# Sharing a gate linewidth correction among dose, trim and etch

## The model and the rule

**Lecturer:** A gate line passes three steps that can each alter its width: exposure ($i=1$), resist trim ($i=2$) and final etch ($i=3$). Let $e_i$ be the deviation before step $i$: the amount by which the finished line would be too wide if the remaining steps ran at their nominal recipes without noise. Step $i$ adds a chosen move $u_i$ and a noise $w_i$, so that

$$e_{i+1}=e_i+u_i+w_i, \tag{1}$$

and $e_4$ is the final error. If one condition of this process changes, in which direction and how far do the best moves, their cost and the final scatter change?

**Student:** What does "best" mean, and what do I know when I choose a move?

**Lecturer:** Take these premises. The deviation $e_i$ is known without error before step $i$. A move may have either sign and any size. Over the wafers, $e_1$ has mean zero and variance $\sigma_0^2$. Each $w_i$ has mean zero and variance $\sigma_i^2$ and is independent of everything before it, the move $u_i$ included. The best moves minimise the mean cost per wafer,

$$J=\left\langle r_1u_1^2+r_2u_2^2+r_3u_3^2+q\,e_4^2\right\rangle ,$$

with positive prices $r_i$ and $q$. Widths are in nm and prices in nm$^{-2}$, so $J$ is a pure number.

**Student:** Then why not let the cheapest step remove the whole deviation?

**Lecturer:** Because the marginal cost of a move, $2r_i|u_i|$, starts from zero. Handing a small part of the correction from a loaded step to an idle one saves in first order and costs in second order, whatever the idle step's price.

To find the best split, work backwards. Let $V_i(e)$ be the least mean cost still to come when the deviation before step $i$ is $e$. At the end $V_4=qe^2$. Suppose that $V_{i+1}=P_{i+1}e^2+c_{i+1}$. In the average over $w_i$ the cross term vanishes, which leaves

$$V_i(e)=\min_u\left[r_iu^2+P_{i+1}(e+u)^2\right]+P_{i+1}\sigma_i^2+c_{i+1}. \tag{2}$$

Complete the square, dropping the indexes for a moment:

$$ru^2+P(e+u)^2=(r+P)\left(u+\frac{Pe}{r+P}\right)^2+\frac{rP}{r+P}\,e^2 .$$

The best move makes the first term on the right zero. Hence $V_i=P_ie^2+c_i$, with $c_i=c_{i+1}+P_{i+1}\sigma_i^2$, $c_4=0$, and

$$\frac1{P_i}=\frac1{P_{i+1}}+\frac1{r_i},\qquad P_4=q, \tag{3}$$

$$u_i=-K_ie_i,\qquad K_i=\frac{P_{i+1}}{r_i+P_{i+1}}=\frac{P_i}{r_i}. \tag{4}$$

Equation (3) is the parallel-resistor rule: the reciprocal of the cost-to-go coefficient $P_i$ is $1/q$ plus the reciprocal prices of all steps still to come. We call $K_i$ the gain of step $i$.

**Student:** That gives one move at a time. How much of the original deviation does each step end up removing?

**Lecturer:** Equations (3) and (4) give $1-K_i=P_i/P_{i+1}$. Put that into (1):

$$P_{i+1}e_{i+1}=P_ie_i+P_{i+1}w_i. \tag{5}$$

On a wafer that meets no noise, $P_ie_i$ is therefore the same at every stage, and

$$u_i=-f_ie_1,\quad f_i=\frac{P_1}{r_i},\qquad e_4=f_qe_1,\quad f_q=\frac{P_1}{q}. \tag{6}$$

By (3), the three shares $f_i$ and the uncorrected fraction $f_q$ add up to one. With noise, averaging $V_1$ over $e_1$ gives the cost, and summing (5) gives $qe_4=P_1e_1+P_2w_1+P_3w_2+qw_3$. These four terms are independent, so the cost and the final standard deviation $\sigma_f$ obey

$$J=P_1\sigma_0^2+P_2\sigma_1^2+P_3\sigma_2^2+q\sigma_3^2, \tag{7}$$

$$\sigma_f^2=\frac{P_1^2\sigma_0^2+P_2^2\sigma_1^2+P_3^2\sigma_2^2}{q^2}+\sigma_3^2. \tag{8}$$

## The baseline

**Lecturer:** All prices and noise levels are assumed parameters of a model process, and the numbers that follow belong to that model. Take $q$ = 1 nm$^{-2}$, $\sigma_0$ = 2 nm, and the $r_i$ and $\sigma_i$ of the table. Our reference wafer arrives with $e_1$ = 3 nm and meets no noise.

| Step | $r_i$ (nm$^{-2}$) | $\sigma_i$ (nm) | $P_i$ (nm$^{-2}$) | $K_i$ | $f_i$ | Narrowing of reference wafer (nm) |
|---|---|---|---|---|---|---|
| Dose | 0.2 | 0.8 | 0.0833 | 0.417 | 0.417 | 1.25 |
| Trim | 0.25 | 0.5 | 0.143 | 0.571 | 0.333 | 1 |
| Etch | 0.5 | 0.3 | 0.333 | 0.667 | 0.167 | 0.500 |

The reference wafer finishes 0.250 nm too wide. Over all wafers, $J$ = 0.598 and $\sigma_f$ = 0.398 nm.

**Student:** The etch is the dearest step. How can it have the largest gain?

**Lecturer:** A gain acts on what is left, whereas a share refers to what arrived. The etch has no later step to pass work to, so it removes a large fraction of a small remainder, and its share is the smallest of the three. Each change we now make starts from this baseline, and we optimise the moves afresh.

## First change: the trim price doubles

**Student:** I expect the trim to do less. But why should the other steps respond, when their prices are the same as before?

**Lecturer:** Ask which coefficients contain $r_2$. By (3), $P_2$ and $P_1$ do, and both rise; $P_3$ does not. So the dose gain $P_1/r_1$ rises, because a deviation passed downstream has become dearer. The trim gain $P_3/(r_2+P_3)$ falls, and the etch gain stays. By (7) and (8), cost and scatter both rise.

**Student:** With an unchanged gain, does the etch take over any of the work?

**Lecturer:** It does, since it receives a larger remainder. For the size, multiply any one of the four prices by $\lambda$, and let $f$ be the fraction in (6) that belongs to that price. Its term in $1/P_1$ was $f/P_1$ and becomes $f/(\lambda P_1)$. Thus

$$P_1\to\frac{P_1}{D},\qquad D=1-f\left(1-\frac1\lambda\right). \tag{9}$$

The fraction belonging to the changed price is multiplied by $1/(\lambda D)$, and each of the other three by $1/D$.

Here $\lambda=2$ and $D=1-f_2/2$ = 0.833. On the reference wafer the trim move shrinks to 0.600 nm. The dose move grows to 1.50 nm and the etch move to 0.600 nm. Both have grown by 20%, and so has the final error. Over all wafers, $J$ becomes 0.701 and $\sigma_f$ becomes 0.428 nm.

**Student:** The reference wafer cost $P_1e_1^2$, of which the trim accounted for $r_2u_2^2=f_2P_1e_1^2$. If I double that part, shouldn't the total rise by the fraction $f_2$, or 33.3%?

**Lecturer:** That is the rise if you keep the old moves. Sharing the work afresh reduces it to $1/D-1=f_2/(2-f_2)$, or 20%. Even if the trim is frozen at its nominal recipe, which is the limit $\lambda\to\infty$, the factor on this wafer's cost is no more than $1/(1-f_2)$ = 1.50.

The plot below follows the four fractions in (6) as the trim price varies, with $r_1$ = 0.2 nm$^{-2}$, $r_3$ = 0.5 nm$^{-2}$ and $q$ = 1 nm$^{-2}$ held fixed. As the trim becomes dearer, its share falls towards zero, while the other three fractions grow by a common factor and level off. The dose, being cheaper than the etch, takes over most of what the trim gives up.

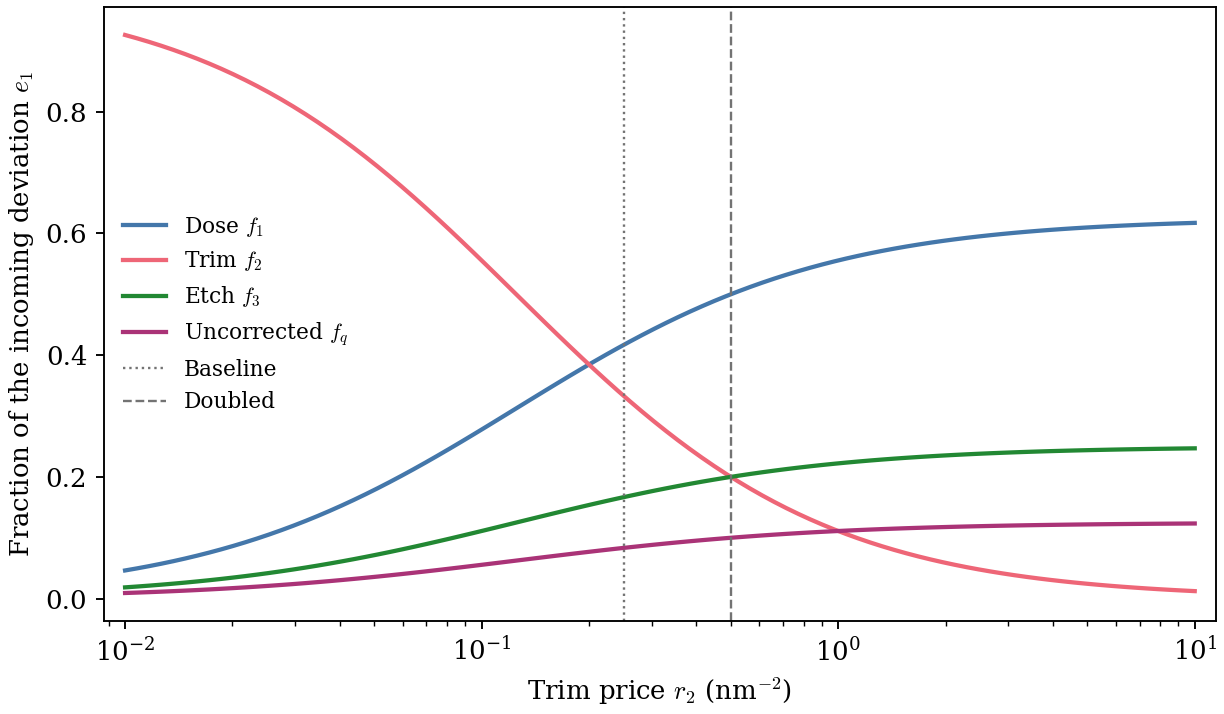

## Second change: the dose becomes half as effective

**Lecturer:** Let $a$ be the dose offset in percent of the nominal dose, counted positive in the direction that widens the line. Write $u_1=sa$, with an assumed sensitivity $s$ of 2 nm per percent. Attach the price to the offset itself, as $\rho a^2$, so that $r_1=\rho/s^2$. Now halve $s$, keeping $\rho$ and all the variances fixed. Does the dose offset grow or shrink?

**Student:** Each nanometre now takes twice the offset. Mustn't it grow?

**Lecturer:** Two effects compete. Each nanometre takes more offset, but $r_1$ has quadrupled, so the dose is assigned fewer nanometres. If its share is close to one, it still has to deliver nearly the same width, and the offset grows. If its share is small, that share is nearly proportional to $s^2$, and the offset falls in proportion to $s$. To locate the turning point, use (6):

$$|a|=\frac{f_1|e_1|}{s}=\frac{s\,|e_1|}{s^2+\rho/P_2},\qquad \frac{d\ln|a|}{d\ln s}=1-2f_1 .$$

A small loss of sensitivity increases the offset when $f_1>1/2$ and decreases it when $f_1<1/2$. Our $f_1$ is below one half.

**Student:** Does the same threshold hold for a change as large as a halving?

**Lecturer:** It shifts, because the share falls along the way. Equation (9) with $\lambda=4$ multiplies $u_1$ by $1/(4-3f_1)$, and hence $a$ by $2/(4-3f_1)$. The offset shrinks if $f_1<2/3$. Here the factor is 0.727, and the magnitude of the offset on the reference wafer falls from 0.625% to 0.455% of the nominal dose.

Neither $P_2$ nor $P_3$ contains $r_1$, so trim and etch keep their gains, while their moves on that wafer grow by 45.5%. The first terms of (7) and (8) rise, giving $J$ = 0.750 and $\sigma_f$ = 0.435 nm.

## Third change: the final error is priced twice as high

**Student:** Suppose I want half the final scatter. Can I get it by doubling $q$?

**Lecturer:** Take the sign first. A larger $q$ raises every $P_i$, hence every gain $P_i/r_i$, and also $J$. By (5), the fraction of a deviation before step $i$ that survives to the end is

$$\frac{P_i}{q}=\left(1+q\sum_{j=i}^{3}\frac1{r_j}\right)^{-1},$$

and this falls. So the scatter does go down.

For the size, apply (9) with $f=f_q$ and $\lambda=2$. The final error of the reference wafer is multiplied by $1/(2-f_q)$ = 0.522, while each of its moves grows by 4.35%.

**Student:** That is close to a halving. Doesn't the scatter follow?

**Lecturer:** It goes from 0.398 nm to 0.334 nm, a fall of 16.2%. The term $\sigma_3^2$ in (8) does not respond, because no step comes after the etch to correct its noise. That term made up 56.7% of the baseline variance. As $q\to\infty$, the etch gain tends to one, the other terms of (8) tend to zero, and $\sigma_f$ tends to $\sigma_3$ from above. Since $\sigma_3$ = 0.3 nm exceeds half the baseline scatter, no value of $q$ achieves your halving. You would have to reduce the etch noise itself.

## Fourth change: the trim noise doubles

**Student:** Now double $\sigma_2$. Shouldn't I rely less on a noisier step?

**Lecturer:** Look at where $\sigma_i$ stands in (2): outside the minimisation. The trim adds its noise whether its move is large or small, so a smaller move avoids none of it. All three gains stay as they were. Cost and scatter rise, because $\sigma_2^2$ grows by $3\sigma_2^2$ in (7) and (8):

$$\Delta J=3P_3\sigma_2^2,\qquad \Delta(\sigma_f^2)=3\left(\frac{P_3}{q}\right)^2\sigma_2^2 ,$$

with $\sigma_2$ at its baseline value. This gives $\Delta J$ = 0.250 and $\sigma_f$ = 0.492 nm. The same extra variance arising in the etch would cost $q/P_3$ = 3 times as much.

**Student:** So the controller does nothing about the extra noise?

**Lecturer:** The law (4) is unchanged, but the deviation fed into it is not. From (4) and (5),

$$u_3=-\frac{P_1e_1+P_2w_1+P_3w_2}{r_3}. \tag{10}$$

The root-mean-square etch move therefore rises from 0.524 nm to 0.780 nm. The dose and trim moves are chosen before $w_2$ occurs, and they are unaffected.

**Student:** What if a step's error does grow with its move?

**Lecturer:** Then we have changed a premise, and the gain responds. Let the etch deliver $u_3(1+\xi)$, where $\xi$ is independent of everything else and has mean zero and standard deviation $\eta$. Averaging adds $q\eta^2u^2$ to the bracket in (2), so the effective etch price becomes $r_3+q\eta^2$. A higher price lowers the etch gain and raises the two earlier gains. With an assumed $\eta$ = 0.3, the etch gain falls from 0.667 to 0.629. For the remaining changes we return to additive noise.

## Fifth change: the measurement after the trim is dropped

**Student:** Without $e_3$ the etch is working blind. Shouldn't the dose and the trim correct harder to make up for it?

**Lecturer:** They cannot correct $w_2$, which has not yet occurred when they act, and $w_2$ is the one thing the etch no longer knows. It can still compute $e_2+u_2$. So I predict the same dose and trim moves, with a higher cost and a larger scatter.

To check, note that both $u_2$ and $u_3$ must now be chosen from $e_2$. The mean remaining cost is

$$r_2u_2^2+r_3u_3^2+q(e_2+u_2+u_3)^2+q(\sigma_2^2+\sigma_3^2).$$

The first three terms are the noise-free problem, whose minimum is $P_2e_2^2$. Thus $P_2$, $K_2$ and $K_1$ keep their values, and the etch applies $u_3=-K_3(e_2+u_2)$. The noise $w_2$ now reaches the final error in full, where before it was multiplied by $P_3/q$. Therefore

$$\Delta J=(q-P_3)\sigma_2^2=qK_3\sigma_2^2,\qquad \Delta(\sigma_f^2)=\left(1-\frac{P_3^2}{q^2}\right)\sigma_2^2 .$$

This gives $\Delta J$ = 0.167 and $\sigma_f$ = 0.617 nm. The measurement pays for itself if its cost per wafer, on the scale of $J$, is below $qK_3\sigma_2^2$.

**Student:** Doubling the trim noise raised the cost more than this does, yet it raised the scatter less. How can the two rankings disagree?

**Lecturer:** Because $J$ counts the moves as well as the final error. With the noisier trim, the etch sees the extra deviation and pays to remove part of it. The blind etch loses the $w_2$ term of (10), so its root-mean-square move falls to 0.404 nm. It spends less on moves than at the baseline and leaves more error in the line.

## Sixth change: dose and etch exchange prices

**Student:** The sum in (3) does not depend on the order of its terms. If I exchange $r_1$ and $r_3$, does anything change in the cost?

**Lecturer:** For the reference wafer, nothing does. The coefficient $P_1$ is the same, the first and last shares change places, and that wafer has the same cost and final error. But noise arising on the way can be corrected by the later steps alone, and the exchange puts the cheapest step last. Both $1/P_2$ and $1/P_3$ grow by $1/r_1-1/r_3$, evaluated with the baseline prices. With the noise levels left where they were, (7) and (8) predict a lower cost and a smaller scatter.

In numbers, $P_2$ falls to 0.100 nm$^{-2}$ and $P_3$ to 0.167 nm$^{-2}$. The cost falls by 11.6% and the scatter by 9.08%.

**Student:** Could another order do better still?

**Lecturer:** Not with these three prices. The coefficient $P_3$ is smallest when the cheapest step is last, and $P_2$ is smallest when the dearest step is first. Prices that fall along the process meet both conditions at once, so that order minimises both $J$ and $\sigma_f$ for any noise levels. The exchange has produced that order.

## The responses side by side

| Case | $K_1$ | $K_2$ | $K_3$ | $J$ | $\sigma_f$ (nm) |
|---|---|---|---|---|---|
| Baseline | 0.417 | 0.571 | 0.667 | 0.598 | 0.398 |
| Trim price doubled | 0.500 | 0.400 | 0.667 | 0.701 | 0.428 |
| Dose sensitivity halved | 0.152 | 0.571 | 0.667 | 0.750 | 0.435 |
| $q$ doubled | 0.435 | 0.615 | 0.800 | 0.726 | 0.334 |
| Trim noise doubled | 0.417 | 0.571 | 0.667 | 0.848 | 0.492 |
| No measurement after trim ($K_3$ acts on $e_2+u_2$) | 0.417 | 0.571 | 0.667 | 0.765 | 0.617 |
| Dose and etch prices exchanged | 0.167 | 0.400 | 0.833 | 0.529 | 0.362 |

**Student:** How do I get the signs for a change that is not in the table?

**Lecturer:** Find where it enters (3). Raising the price of one step raises the cost-to-go coefficient at that step and at every earlier one. By (4) it lowers that step's gain, raises the earlier gains and leaves the later gains alone, and by (7) and (8) it raises cost and scatter. Raising the variance of an additive noise $w_i$ does not enter (3) and changes no gain. Each unit of that variance adds $P_{i+1}$ to the cost and $(P_{i+1}/q)^2$ to the variance of the finished linewidth.